Fixed phase ratio in simultaneous Ni₅Ge₃ and NiGe growth

When Ni₅Ge₃ and NiGe grow together between Ni and Ge, each layer feeds or consumes the other. If both layers transport Ni with a flux inversely proportional to their own size, the ratio of the two layers tends to a constant. This page derives that constant, proves that growth tends to it from any starting ratio, and evaluates it for a model stack.

1. Premises and conventions

The stack is planar, in the order Ni / Ni₅Ge₃ / NiGe / Ge. All quantities refer to a fixed unit area.

n₁ = number of Ge atoms per area contained in Ni₅Ge₃
n₂ = number of Ge atoms per area contained in NiGe
N = n₁ + n₂ = number of Ge atoms per area converted so far
r = n₂/n₁
J₁, J₂ = Ni atoms per area and time passing through Ni₅Ge₃ and NiGe, counted positive towards the Ge

The premises are:

(a) Ni is the only mobile species. Ge atoms stay where they are, and fluxes are measured relative to them.
(b) Both compounds keep their stoichiometric composition. A Ge atom is accompanied by 5/3 Ni atoms in Ni₅Ge₃ and by 1 Ni atom in NiGe. No Ni dissolves in the remaining Ge.
(c) Elemental Ni and elemental Ge are both present throughout the growth considered. Statements about long times take both supplies as unlimited.
(d) Temperature and pressure are constant, the interfaces are in local equilibrium, and the flux within each layer is stationary.
(e) Both layers are present at the start, so n₁ > 0 and n₂ > 0.

2. Why each flux is inversely proportional to n

Let μ be the chemical potential of Ni and x the position, increasing towards the Ge. In either layer write J = −P(μ) dμ/dx, with P > 0 a property of the phase. A stationary flux does not depend on x. Integrating across a layer of thickness h therefore gives

J h = ∫ P(μ) dμ, from the value of μ at the Ge-side face to the value at the Ni-side face.

By premise (d), local equilibrium between neighbouring phases fixes both limits, so the integral is a positive constant. The thickness is h = v n, where v is the volume per Ge atom of that phase. Dividing by h gives

J₁ = k₁/n₁ and J₂ = k₂/n₂,

where each k is the constant integral divided by v. The ratio of the two constants is

g = k₂/k₁.

Since n counts atoms per area, k has the unit of (atoms per area)² per time, and g is a pure number.

3. Two balances give the growth rates

Balance of Ni. Every Ni atom that enters Ni₅Ge₃ from the metal ends up in one of the two compounds, because none dissolves in the Ge. The compounds together hold (5/3)n₁ + n₂ Ni atoms per area, hence

(5/3) dn₁/dt + dn₂/dt = J₁.

Balance of Ge. Fresh Ge is converted at the NiGe/Ge interface. Each Ni atom arriving there binds one Ge atom into NiGe, hence

dn₁/dt + dn₂/dt = J₂.

No Ge is converted at the Ni/Ni₅Ge₃ interface, since no Ge moves into the Ni. At the Ni₅Ge₃/NiGe interface Ge atoms pass from one compound to the other, which leaves N unchanged.

Subtracting the second balance from the first gives (2/3) dn₁/dt = J₁ − J₂. Therefore

dn₁/dt = (3/2)(J₁ − J₂),
dn₂/dt = J₂ − dn₁/dt = (5/2)J₂ − (3/2)J₁.

The factor 3/2 has a direct reading. Turning NiGe into Ni₅Ge₃ takes 5/3 − 1 = 2/3 of a Ni atom per Ge atom, so one surplus Ni atom at the middle interface converts 3/2 Ge atoms.

Now insert the fluxes. With n₂ = r n₁ and k₂ = g k₁, the second flux is J₂ = g k₁/(r n₁), and

dn₁/dt = (3k₁/(2n₁)) (1 − g/r),
dn₂/dt = (k₁/(2n₁)) (5g/r − 3).

Ni₅Ge₃ grows when r > g and shrinks when r < g. NiGe grows when r < 5g/3 and shrinks when r > 5g/3. Both layers grow together precisely for g < r < 5g/3.

4. The equation for a constant ratio

The quotient rule gives

dr/dt = (1/n₁)(dn₂/dt − r dn₁/dt).

Inserting the two rates,

dr/dt = (k₁/(2n₁²)) [5g/r − 3 − 3r + 3g].

Taking −1/r out of the bracket leaves a quadratic polynomial:

dr/dt = −(k₁/(2n₁² r)) p(r), with p(r) = 3r² + 3(1 − g)r − 5g.

The prefactor is not zero, so r is constant exactly when

3r² + 3(1 − g)r − 5g = 0.

The two roots are

r₊ = [g − 1 + √(g² + 14g/3 + 1)]/2,
r₋ = [g − 1 − √(g² + 14g/3 + 1)]/2.

Their product is −5g/3, which is negative. There is thus one positive root, r₊, and it is the fixed phase ratio.

Two values of p locate it:

p(g) = −2g < 0,
p(5g/3) = 10g²/3 > 0.

Since p is negative between 0 and r₊ and positive above r₊, it follows that

g < r₊ < 5g/3.

This is the interval in which both layers grow. At the fixed ratio neither phase consumes the other completely, whatever the positive value of g.

The two ends of the interval appear as limits. For g → 0 the root expands to √(g² + 14g/3 + 1) = 1 + 7g/3 + terms of order g², so r₊/g → 5/3. For g → ∞ the same root approaches g + 7/3, so r₊ − g → 2/3.

The plot below shows the fixed ratio r₊ as a function of g, together with the lines r = g and r = 5g/3 between which both layers grow. The curve leaves the origin along the upper line and, at larger g, runs closer to the lower one, staying inside the interval throughout.

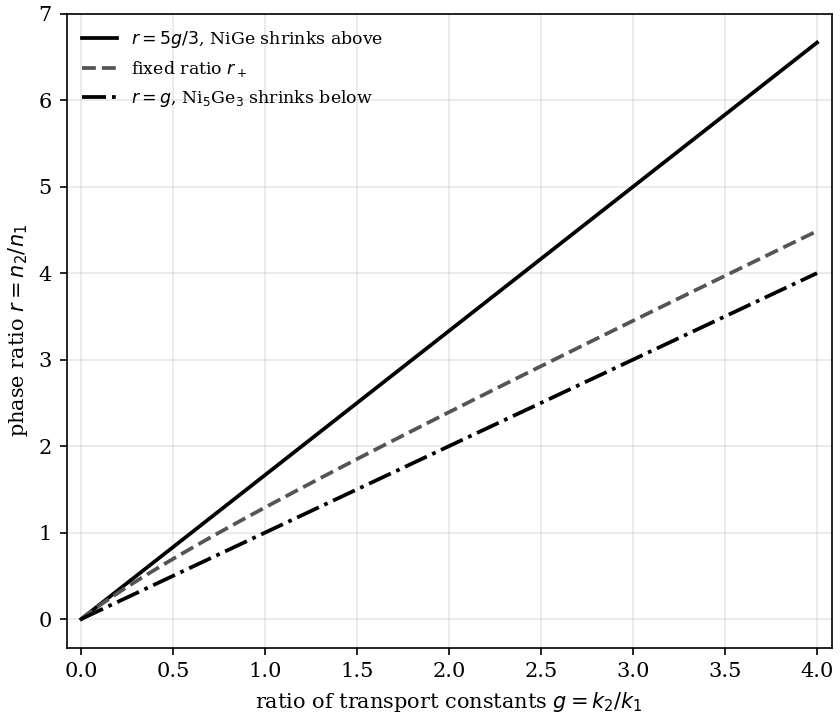

5. Growth tends to this ratio

A constant solution does not by itself show that other starting ratios lead to it. The sign of dr/dt gives the direction. If r < r₊, then p(r) < 0 and r increases. If r > r₊, then p(r) > 0 and r decreases. The ratio therefore moves towards r₊ without crossing it, and stays between its starting value and r₊. In particular it remains positive and bounded.

It remains to show that r comes arbitrarily close to r₊. Use the converted amount N instead of time. From dN/dt = J₂ and N = (1 + r)n₁,

d(ln N)/dt = g k₁/(r(1 + r)n₁²).

Dividing dr/dt by this expression removes k₁ and n₁:

dr/d(ln N) = −(1 + r) p(r)/(2g).

For a given starting ratio, r thus depends on g and on the relative increase of N alone. To integrate, note that p(−1) = −2g. Since p(r) = 3(r − r₊)(r − r₋), this means

2g = −3(1 + r₊)(1 + r₋).

The left side and 1 + r₊ are positive, so 1 + r₋ is negative. Define

s = −(1 + r₋)/(r₊ − r₋), so that 1 − s = (1 + r₊)/(r₊ − r₋).

Both s and 1 − s are positive, hence 0 < s < 1. For r different from r₊, partial fractions give

d(ln N)/dr = −2g/[(1 + r)p(r)] = 1/(1 + r) − s/(r − r₊) − (1 − s)/(r − r₋).

The three coefficients follow by multiplying with one denominator at a time and setting r to its zero:

at r = −1: −2g/p(−1) = 1,
at r = r₊: −2g/[3(1 + r₊)(r₊ − r₋)] = (1 + r₋)/(r₊ − r₋) = −s,
at r = r₋: −2g/[3(1 + r₋)(r₋ − r₊)] = −(1 + r₊)/(r₊ − r₋) = −(1 − s).

Integrate, and use ln n₁ = ln N − ln(1 + r). The first term cancels, leaving

n₁ |r − r₊|^s (r − r₋)^(1−s) = constant.

Multiplying n₁ into the two factors gives the equivalent form

|n₂ − r₊n₁|^s (n₂ − r₋n₁)^(1−s) = constant.

This is a conserved quantity of the growth.

Now consider long times. Because n₂ < N, the Ge balance gives dN/dt = k₂/n₂ > k₂/N. Hence d(N²)/dt > 2k₂, and N grows without bound. With r bounded, n₁ = N/(1 + r) also grows without bound. The factor r − r₋ stays above the positive number −r₋. The constant product then forces |r − r₊| → 0. If the start is exactly at r₊, the ratio remains there. This proves

n₂/n₁ → r₊ for every positive starting ratio.

Close to the end of the approach, r − r₋ tends to the constant r₊ − r₋, so the deviation |r − r₊| falls in proportion to n₁^(−1/s).

6. Growth law at the fixed ratio

Set r = r₊. The Ni balance becomes

(5/3 + r₊) dn₁/dt = k₁/n₁.

Multiplying by n₁ and integrating from a time t = 0 at which n₁ = n₁(0),

n₁² = n₁(0)² + 6k₁t/(3r₊ + 5), and n₂ = r₊n₁.

Both layers follow a parabolic law with the same time dependence, which is how their ratio stays fixed while their sizes increase.

7. Obtaining g from layer growth

The balances can be read in reverse. Suppose n₁, n₂ and their rates are known at one moment. Then

k₁ = n₁J₁ = n₁[(5/3) dn₁/dt + dn₂/dt],
k₂ = n₂J₂ = n₂[dn₁/dt + dn₂/dt],

and g = k₂/k₁. This does not require the fixed ratio to have been reached. If it has been reached, dn₂/dt = r₊ dn₁/dt, and the expression reduces to

g = 3r₊(1 + r₊)/(3r₊ + 5),

which is the quadratic equation solved for g.

If layer thicknesses are recorded, each is first divided by the volume per Ge atom of its phase. The thickness ratio h₂/h₁ equals r v₂/v₁, so it equals r when the two volumes v₁ and v₂ are equal.

8. Numerical illustration: thick Ni on Ge(001)

Take a model stack of thick Ni on Ge(001) that satisfies the premises of section 1. The surface orientation does not enter the equations separately. The following layer readings are made up for this exercise:

n₁ = 3 × 10¹⁶ cm⁻²
n₂ = 1.2 × 10¹⁷ cm⁻²
dn₁/dt = 2 × 10¹⁴ cm⁻² s⁻¹
dn₂/dt = 2 × 10¹⁴ cm⁻² s⁻¹

Step 1: fluxes. The Ni and Ge balances give

J₁ = (5/3) dn₁/dt + dn₂/dt = 5.33 × 10¹⁴ cm⁻² s⁻¹,
J₂ = dn₁/dt + dn₂/dt = 4.00 × 10¹⁴ cm⁻² s⁻¹.

Step 2: transport constants. Multiplying each flux by its own n,

k₁ = 1.60 × 10³¹ cm⁻⁴ s⁻¹,
k₂ = 4.80 × 10³¹ cm⁻⁴ s⁻¹,

and therefore g = k₂/k₁ = 3.

Step 3: fixed ratio. With g = 3 the quadratic is 3r² − 6r − 15 = 0, or r² − 2r − 5 = 0. Its positive root is

r₊ = 1 + √6 = 3.449.

It lies between g = 3 and 5g/3 = 5, as section 4 requires. At this ratio NiGe contains a fraction r₊/(1 + r₊) = 0.775 of the converted Ge. The flux through NiGe is J₂/J₁ = g/r₊ = 0.870 of the flux through Ni₅Ge₃; the remainder of the Ni converts NiGe into Ni₅Ge₃ at the middle interface.

Step 4: approach. The readings have r = n₂/n₁ = 4, which is above r₊. The ratio must therefore fall, although both layers are growing. To find the layers when r is still 1 % above r₊, use the conserved quantity with

r₋ = 1 − √6 = −1.449 and s = 0.0918.

The result is

n₁ = 4.23 × 10¹⁶ cm⁻²,
n₂ = 1.48 × 10¹⁷ cm⁻².

Between the readings and this point, the total amount of converted Ge has increased by a factor of 1.27. Further growth brings the model stack still closer to its fixed phase ratio, n₂/n₁ = 3.449.